\section*{Field-weighted averages and the electric-field-induced second harmonic}

A gas of polar molecules with number density $N$ and temperature $T$ is placed in a static field $E_0$ and an optical field $E_\omega\cos\omega t$, both along the laboratory axis $Z$. To first order in $E_0$ it acquires a polarization $\mathcal P\cos 2\omega t$ along $Z$, with
\begin{equation}
\mathcal P=\tfrac14 N\,\Gamma_\parallel E_0E_\omega^2,\qquad
\Gamma_\parallel=\gamma_\parallel+\frac{\mu\beta_\parallel}{3k_BT}.
\label{eq:main}
\end{equation}
Here $\mu$ is the magnitude of the permanent dipole moment, whose direction defines the molecular axis $z$, and
\begin{equation}
\beta_\parallel=\frac15\sum_i(\beta_{zii}+\beta_{izi}+\beta_{iiz}),\qquad
\gamma_\parallel=\frac1{15}\sum_{i,j}(\gamma_{iijj}+\gamma_{ijij}+\gamma_{ijji}).
\label{eq:par}
\end{equation}
The first hyperpolarizability $\beta$ enters through its vector part and the second hyperpolarizability $\gamma$ through its scalar part. Problems 1 to 5 prove these statements, and Problems 6 and 7 apply them to a model of gaseous H$_2$O.

\subsection*{Premises and conventions}

The molecules are rigid and do not interact, so each feels the applied fields. Their orientations are classical and in thermal equilibrium with the energy $-\mu E_0\cos\theta$, where $\theta$ is the angle between $z$ and $Z$. The optical field is taken to leave this distribution unchanged. With the Euler angles $\phi,\theta,\chi$ ($zyz$ convention) of the rotation that carries the laboratory axes $X,Y,Z$ into the molecular axes $x,y,z$, the average of a function $f$ of orientation is
\begin{equation}
\langle f\rangle=
\frac{\int f\,e^{x\cos\theta}\sin\theta\,d\phi\,d\theta\,d\chi}
{\int e^{x\cos\theta}\sin\theta\,d\phi\,d\theta\,d\chi},
\qquad x=\frac{\mu E_0}{k_BT}.
\label{eq:avg}
\end{equation}
As a subscript, $x$ labels an axis. The indices $i,j,k,l$ run over the axes of the frame in use, and from here on repeated indices are summed. The word rank refers to the angular momentum $L$ of an irreducible tensor.

The induced dipole at the second harmonic is kept to second order in the optical field and first order in the static field. It is $p_i\cos2\omega t$, with
\begin{equation}
p_i=\tfrac14\left(\beta_{ijk}+\gamma_{ijkl}E_{0,l}\right)E_{\omega,j}E_{\omega,k}.
\label{eq:dipole}
\end{equation}
The tensors $\beta=\beta(-2\omega;\omega,\omega)$ and $\gamma=\gamma(-2\omega;\omega,\omega,0)$ are taken to be real, and both are symmetric in $j$ and $k$. The factor $\tfrac14$ defines the Taylor convention, as Problem 5 shows.

\subsection*{Problem 1. Averages of Legendre polynomials}

Show that, for $P_L=P_L(\cos\theta)$,
\begin{equation}
\langle P_L\rangle=\frac{i_L(x)}{i_0(x)}
=\frac{x^L}{(2L+1)!!}\left[1-\frac{L\,x^2}{3(2L+3)}+O(x^4)\right],
\label{eq:PL}
\end{equation}
where the expansion refers to $x\to0$ and the modified spherical Bessel function is
\begin{equation}
i_L(x)=\sum_{s=0}^\infty\frac{x^{L+2s}}{2^s\,s!\,(2L+2s+1)!!}.
\label{eq:iL}
\end{equation}

\paragraph{Solution.}
Put $\xi=\cos\theta$, insert Rodrigues' formula $P_L(\xi)=(2^LL!)^{-1}\,d^L(\xi^2-1)^L/d\xi^L$, and integrate by parts $L$ times. The boundary terms vanish because $(\xi^2-1)^L$ has zeros of order $L$ at $\xi=\pm1$, so
\begin{equation}
\frac12\int_{-1}^1P_L(\xi)\,e^{x\xi}\,d\xi
=\frac{x^L}{2^{L+1}L!}\int_{-1}^1(1-\xi^2)^L e^{x\xi}\,d\xi .
\label{eq:parts}
\end{equation}
Expand the exponential on the right. Odd powers of $\xi$ integrate to zero, and even powers give Euler's beta integral,
\begin{equation}
\int_{-1}^1\xi^{2s}(1-\xi^2)^L\,d\xi=\frac{2^{L+1}L!\,(2s-1)!!}{(2L+2s+1)!!},
\end{equation}
with $(-1)!!=1$. Since $(2s-1)!!/(2s)!=1/(2^ss!)$, the right side of \eqref{eq:parts} is the series \eqref{eq:iL}. The case $L=0$ supplies the normalization $i_0(x)=\sinh x/x$, which proves the first equality in \eqref{eq:PL}.

The first two terms of the series are
\begin{equation}
i_L(x)=\frac{x^L}{(2L+1)!!}\left[1+\frac{x^2}{2(2L+3)}+O(x^4)\right].
\end{equation}
Division by $i_0=1+x^2/6+O(x^4)$ gives the second equality. In particular,
\begin{equation}
\langle P_1\rangle=\coth x-\frac1x=\frac x3\left[1-\frac{x^2}{15}+O(x^4)\right],\qquad
\langle P_3\rangle=\frac{x^3}{7!!}+O(x^5).
\label{eq:P13}
\end{equation}

\subsection*{Problem 2. Average of an irreducible tensor}

A spherical tensor of rank $L$ has fixed components $T^{L,\mathrm{mol}}_q$ in the molecular frame. Show that its laboratory components have the averages
\begin{equation}
\langle T^{L,\mathrm{lab}}_M\rangle=\delta_{M0}\,\langle P_L\rangle\,T^{L,\mathrm{mol}}_0 .
\label{eq:sph}
\end{equation}

\paragraph{Solution.}
With the Wigner matrices $D^L_{Mq}=e^{-iM\phi}d^L_{Mq}(\theta)e^{-iq\chi}$, the two sets of components are related by
\begin{equation}
T^{L,\mathrm{lab}}_M=\sum_{q=-L}^{L}D^{L*}_{Mq}(\phi,\theta,\chi)\,T^{L,\mathrm{mol}}_q .
\end{equation}
The weight in \eqref{eq:avg} is independent of $\phi$ and $\chi$. The integral over $\phi$ therefore selects $M=0$, and that over $\chi$ selects $q=0$. The remaining function is $d^L_{00}(\theta)=P_L(\cos\theta)$, which gives \eqref{eq:sph}.

The averaged tensor is thus axially symmetric about $Z$, and by \eqref{eq:PL} it contains no power of $x$ below $x^L$. A symmetric traceless Cartesian tensor with $L$ indices is irreducible of rank $L$. Its component with all indices along the polar axis is invariant under rotations about that axis, so it is proportional to the spherical component $0$, with the same constant in both frames. For a vector $A$ and a symmetric traceless tensor $S_{ijk}$ it follows that
\begin{equation}
\langle A_Z\rangle=\langle P_1\rangle A_z,\qquad
\langle S_{ZZZ}\rangle=\langle P_3\rangle S_{zzz}.
\label{eq:cart}
\end{equation}

\subsection*{Problem 3. Irreducible parts of the first hyperpolarizability}

Show that a tensor with $\beta_{ijk}=\beta_{ikj}$ has no scalar part and can be written as
\begin{equation}
\beta_{ijk}=A_i\delta_{jk}+B_j\delta_{ik}+B_k\delta_{ij}
+\epsilon_{ijl}Q_{lk}+\epsilon_{ikl}Q_{lj}+S_{ijk},
\label{eq:dec}
\end{equation}
where $\epsilon_{ijk}$ is the Levi-Civita symbol and $Q$ and $S$ are symmetric and traceless. Show that the two vectors are fixed by the traces $u_i=\beta_{ijj}$ and $v_i=\beta_{jji}=\beta_{jij}$:
\begin{equation}
A=\frac{2u-v}{5},\qquad B=\frac{3v-u}{10}.
\label{eq:AB}
\end{equation}

\paragraph{Solution.}
The first index carries rank 1, and the symmetric pair $jk$ carries ranks 0 and 2. The Clebsch--Gordan series is
\begin{equation}
1\otimes(0\oplus2)=1\oplus1\oplus2\oplus3 .
\end{equation}
It accounts for all $3+3+5+7=18$ components and contains no rank 0.

The tensor $S$ is the part of rank 3. The terms in $Q$ are symmetric in $jk$, are built from $Q$ with the rotationally invariant tensor $\epsilon$, and do not vanish identically, since their $zxx$ component is $2Q_{yx}$. They therefore form the part of rank 2. Their traces vanish, because $\epsilon$ gives zero when contracted with a symmetric pair of indices.

Contracting \eqref{eq:dec} over $jk$ and over $ij$ then leaves
\begin{equation}
u=\delta_{jj}A+2B,\qquad v=A+(\delta_{jj}+1)B .
\end{equation}
Since the trace $\delta_{jj}$ equals three, these equations have the unique solution \eqref{eq:AB}, so the terms in $A$ and $B$ supply both parts of rank 1.

The quantity $\beta_\parallel$ of \eqref{eq:par} is one combination of their $z$ components, and a second one defines $\beta_\perp$:
\begin{equation}
\beta_\parallel=\frac{u_z+2v_z}{5}=A_z+2B_z,\qquad
\beta_\perp=\frac{2u_z-v_z}{5}=A_z .
\label{eq:parperp}
\end{equation}
For $i=j=k=z$ the terms in $Q$ drop out of \eqref{eq:dec}, which gives
\begin{equation}
S_{zzz}=\beta_{zzz}-\beta_\parallel .
\label{eq:Szzz}
\end{equation}

\subsection*{Problem 4. The field-weighted average of $\beta$}

Show that, for any $x$ in the weight \eqref{eq:avg},
\begin{align}
\langle\beta_{ZZZ}\rangle&=\beta_\parallel\langle P_1\rangle+(\beta_{zzz}-\beta_\parallel)\langle P_3\rangle,
\label{eq:ZZZ}\\
\langle\beta_{ZXX}\rangle&=\beta_\perp\langle P_1\rangle-\tfrac12(\beta_{zzz}-\beta_\parallel)\langle P_3\rangle,
\label{eq:ZXX}
\end{align}
and that to first order in $x$ only the vector part of $\beta$ contributes to any averaged laboratory component.

\paragraph{Solution.}
The decomposition \eqref{eq:dec} has the same form in the laboratory frame, where
\begin{equation}
\beta_{ZZZ}=A_Z+2B_Z+S_{ZZZ},\qquad
\beta_{ZXX}=A_Z+2Q_{YX}+S_{ZXX}.
\end{equation}
Averaging the first expression with \eqref{eq:cart}, \eqref{eq:parperp} and \eqref{eq:Szzz} gives \eqref{eq:ZZZ}. In the second, axial symmetry makes $\langle Q\rangle$ diagonal, so $\langle Q_{YX}\rangle=0$. It also makes $\langle S_{ZXX}\rangle$ equal to $\langle S_{ZYY}\rangle$, and since $S$ is traceless each equals $-\tfrac12\langle S_{ZZZ}\rangle$. This gives \eqref{eq:ZXX}.

By Problem 2 the averages of $Q$ and $S$ are $O(x^2)$ and $O(x^3)$, and by Problem 3 there is no scalar part. Hence $\langle\beta\rangle$ vanishes at $x=0$, and its term linear in $x$ comes from $A$ and $B$ alone. With \eqref{eq:P13},
\begin{equation}
\langle\beta_{ZZZ}\rangle=\frac{x\beta_\parallel}{3}+O(x^3),\qquad
\langle\beta_{ZXX}\rangle=\frac{x\beta_\perp}{3}+O(x^3).
\label{eq:lin}
\end{equation}
For $\beta_\parallel\ne0$, the cubic terms of \eqref{eq:P13} give the next order within the same weight:
\begin{equation}
\langle\beta_{ZZZ}\rangle=\frac{x\beta_\parallel}{3}\left[1+\kappa x^2+O(x^4)\right],\qquad
\kappa=-\frac1{15}+\frac{3}{7!!}\,\frac{\beta_{zzz}-\beta_\parallel}{\beta_\parallel}.
\label{eq:kappa}
\end{equation}

\subsection*{Problem 5. The second-harmonic polarization}

Show that the factor $\tfrac14$ in \eqref{eq:dipole} is the one given by a Taylor series of the dipole in the field, and prove \eqref{eq:main}. Show also that, when the optical field lies along $X$, the polarization along $Z$ is given by \eqref{eq:main} with $\Gamma_\parallel$ replaced by
\begin{equation}
\Gamma_\perp=\gamma_\perp+\frac{\mu\beta_\perp}{3k_BT},\qquad
\gamma_\perp=\frac{2\gamma_{ijji}-\gamma_{iijj}}{15}.
\label{eq:perp}
\end{equation}

\paragraph{Solution.}
For an instantaneous response along one axis, the nonlinear terms of the Taylor series are $\tfrac12\beta E^2+\tfrac16\gamma E^3$. With $E=E_0+E_\omega\cos\omega t$, the coefficient of $\cos2\omega t$ is $\tfrac12E_\omega^2$ in $E^2$ and $\tfrac32E_0E_\omega^2$ in $E^3$. The harmonic amplitude is therefore $\tfrac14(\beta+\gamma E_0)E_\omega^2$, with the normalization of \eqref{eq:dipole}.

For parallel fields, adding the dipoles \eqref{eq:dipole} in a unit volume gives
\begin{equation}
\mathcal P=\tfrac14NE_\omega^2\left(\langle\beta_{ZZZ}\rangle+E_0\langle\gamma_{ZZZZ}\rangle\right).
\label{eq:sum}
\end{equation}
The second term already contains $E_0$, so to first order its average is taken at $x=0$. By \eqref{eq:sph} this average, written $\langle\gamma\rangle_0$, is the scalar part of $\gamma$. An isotropic tensor with four indices is a combination of the three products of two Kronecker symbols, and the symmetry in $jk$ leaves two coefficients:
\begin{equation}
\langle\gamma_{ijkl}\rangle_0=a\,(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl})+c\,\delta_{il}\delta_{jk}.
\end{equation}
Full contractions are rotational invariants and are unchanged by averaging. Hence
\begin{equation}
\gamma_{iijj}=\gamma_{ijij}=12a+3c,\qquad \gamma_{ijji}=6a+9c,
\end{equation}
and solving for $a$ and $c$ yields
\begin{equation}
\langle\gamma_{ZZZZ}\rangle_0=2a+c=\gamma_\parallel,\qquad
\langle\gamma_{ZXXZ}\rangle_0=c=\gamma_\perp .
\end{equation}
Inserting the first of these results and \eqref{eq:lin} into \eqref{eq:sum}, with $x=\mu E_0/k_BT$, proves \eqref{eq:main}. For the optical field along $X$, the components in \eqref{eq:sum} become $\beta_{ZXX}$ and $\gamma_{ZXXZ}$, which proves \eqref{eq:perp}.

If both tensors are symmetric in all their indices, then $u=v$ and $\gamma_{iijj}=\gamma_{ijji}$. In that case $\beta_\parallel=3\beta_\perp$ and $\gamma_\parallel=3\gamma_\perp$, so $\Gamma_\parallel=3\Gamma_\perp$ at every temperature.

\subsection*{Problem 6. A model of H$_2$O: symmetry}

Model the H$_2$O molecule as a rigid body of symmetry $C_{2v}$, with its dipole along the twofold axis $z$ and with mirror planes $xz$ and $yz$. Show that $\beta$ has five independent components and that
\begin{align}
\beta_\parallel&=\tfrac15\left[3\beta_{zzz}+\beta_{zxx}+\beta_{zyy}+2(\beta_{xxz}+\beta_{yyz})\right],
\label{eq:c2vpar}\\
\beta_\perp&=\tfrac15\left[\beta_{zzz}+2(\beta_{zxx}+\beta_{zyy})-\beta_{xxz}-\beta_{yyz}\right].
\label{eq:c2vperp}
\end{align}

\paragraph{Solution.}
Reflection in the $yz$ plane changes the sign of every component with an odd number of indices $x$, and reflection in the $xz$ plane does the same for $y$. Both reflections leave the tensor invariant, so these components vanish. There remain $\beta_{zzz}$, $\beta_{zxx}$, $\beta_{zyy}$, $\beta_{xxz}=\beta_{xzx}$ and $\beta_{yyz}=\beta_{yzy}$. Both trace vectors then lie along $z$, with
\begin{equation}
u_z=\beta_{zzz}+\beta_{zxx}+\beta_{zyy},\qquad
v_z=\beta_{zzz}+\beta_{xxz}+\beta_{yyz}.
\end{equation}
Substitution in \eqref{eq:parperp} gives \eqref{eq:c2vpar} and \eqref{eq:c2vperp}. It also gives $\beta_\parallel-3\beta_\perp=v_z-u_z$, so in this model $\beta_\parallel=3\beta_\perp$ holds if and only if $\beta_{xxz}+\beta_{yyz}=\beta_{zxx}+\beta_{zyy}$.

\subsection*{Problem 7. A model of H$_2$O: the field-induced harmonic}

Give the model the following assumed parameters, independent of temperature; all numerical results belong to this model. They are stated in atomic units (a.u.), which are $ea_0$ for $\mu$, $e^3a_0^3/E_h^2$ for $\beta$ and $e^4a_0^4/E_h^3$ for $\gamma$, where $e$ is the elementary charge, $a_0$ the Bohr radius and $E_h$ the Hartree energy:
\begin{equation}
\begin{gathered}
\mu=0.7,\qquad \gamma_\parallel=2000,\qquad \beta_{zzz}=-15,\\
\beta_{zxx}=-10,\qquad \beta_{zyy}=-5,\qquad
\beta_{xxz}=-11,\qquad \beta_{yyz}=-7.
\end{gathered}
\end{equation}
The gas has $T=400$~K and $N=10^{19}$~cm$^{-3}$, and the parallel fields are $E_0=10^{6}$~V/m and $E_\omega=10^{8}$~V/m. Find the contributions of ranks 1 and 3 to $\langle\beta_{ZZZ}\rangle$, and find $\Gamma_\parallel$ and $\mathcal P$. Show that the harmonic of first order in $E_0$ vanishes at the temperature
\begin{equation}
T_0=-\frac{\mu\beta_\parallel}{3k_B\gamma_\parallel}.
\label{eq:T0}
\end{equation}

\paragraph{Solution.}
Equations \eqref{eq:c2vpar}, \eqref{eq:c2vperp} and \eqref{eq:Szzz} give $\beta_\parallel=-19.2$~a.u., $\beta_\perp=-5.4$~a.u.\ and $S_{zzz}=4.2$~a.u. The ratio $\beta_\parallel/\beta_\perp=3.56$ differs from that of a fully symmetric tensor because the assumed tensor has $u_z\ne v_z$.

The field parameter is $x=0.00107$, and \eqref{eq:PL} gives
\begin{equation}
\langle P_1\rangle=3.58 \times 10^{-4},\qquad \langle P_3\rangle=1.18 \times 10^{-11}.
\end{equation}
In \eqref{eq:ZZZ} the vector part thus contributes $-0.00688$~a.u.\ and the part of rank 3 contributes $4.96 \times 10^{-11}$~a.u. By \eqref{eq:kappa}, the leading relative correction to the linear expression $x\beta_\parallel/3$ is $\kappa x^2=-8.42 \times 10^{-8}$.

The orientational term in \eqref{eq:main} is $\mu\beta_\parallel/3k_BT=-3537$~a.u. It is opposite in sign to $\gamma_\parallel$ and larger in magnitude, so that
\begin{equation}
\Gamma_\parallel=-1537\ \text{a.u.}=-9.58 \times 10^{-62}\ \mathrm{C\,m^4\,V^{-3}},
\end{equation}
and the amplitude of the polarization is
\begin{equation}
\mathcal P=-2.40 \times 10^{-15}\ \mathrm{C\,m^{-2}}.
\end{equation}
The negative sign means that the harmonic polarization points against the static field at the instants when the optical field has its greatest magnitude.

As a function of $1/T$, $\Gamma_\parallel$ is a straight line with intercept $\gamma_\parallel$ and slope $\mu\beta_\parallel/3k_B$. Its values at two temperatures therefore determine $\gamma_\parallel$ and, for known $\mu$, $\beta_\parallel$. Setting $\Gamma_\parallel=0$ gives \eqref{eq:T0}, which is positive because the model's $\beta_\parallel$ and $\gamma_\parallel$ have opposite signs. Its value is $T_0=707$~K. Above this temperature the scalar part of $\gamma$ outweighs the oriented vector part of $\beta$, and the harmonic polarization has the reverse sign: at $800$~K the model gives $\Gamma_\parallel=232$~a.u.

The scalar term $\gamma_\parallel$ and the orientational term $\mu\beta_\parallel/3k_BT$ are compared in the figure, together with their sum $\Gamma_\parallel$, as functions of temperature for fixed $\mu=0.7$~a.u., $\beta_\parallel=-19.2$~a.u.\ and $\gamma_\parallel=2000$~a.u. The scalar term is constant, while the negative orientational term falls in magnitude as $1/T$. Their sum therefore rises with temperature and passes through zero at $T_0=707$~K, where the two terms cancel.

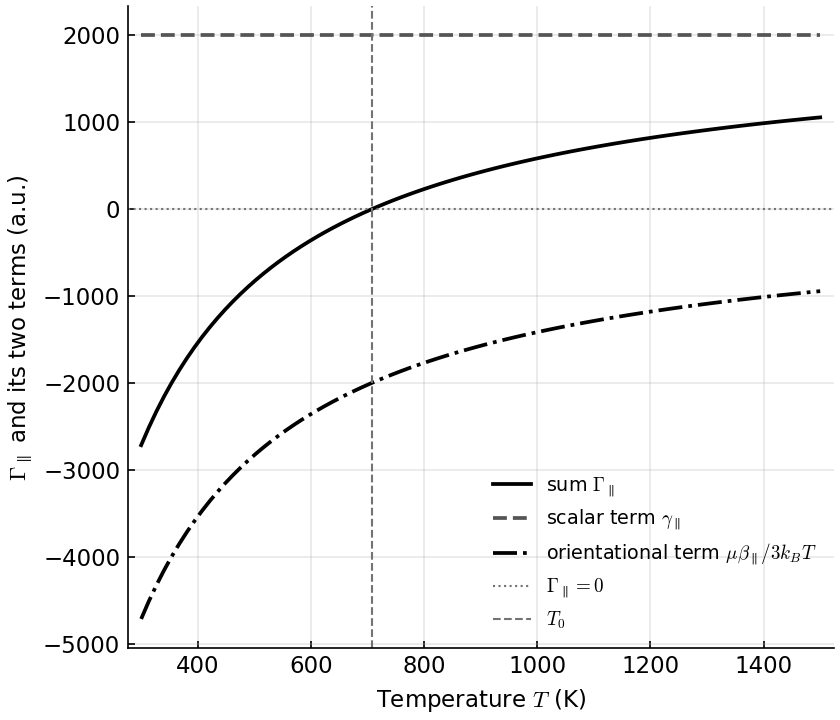

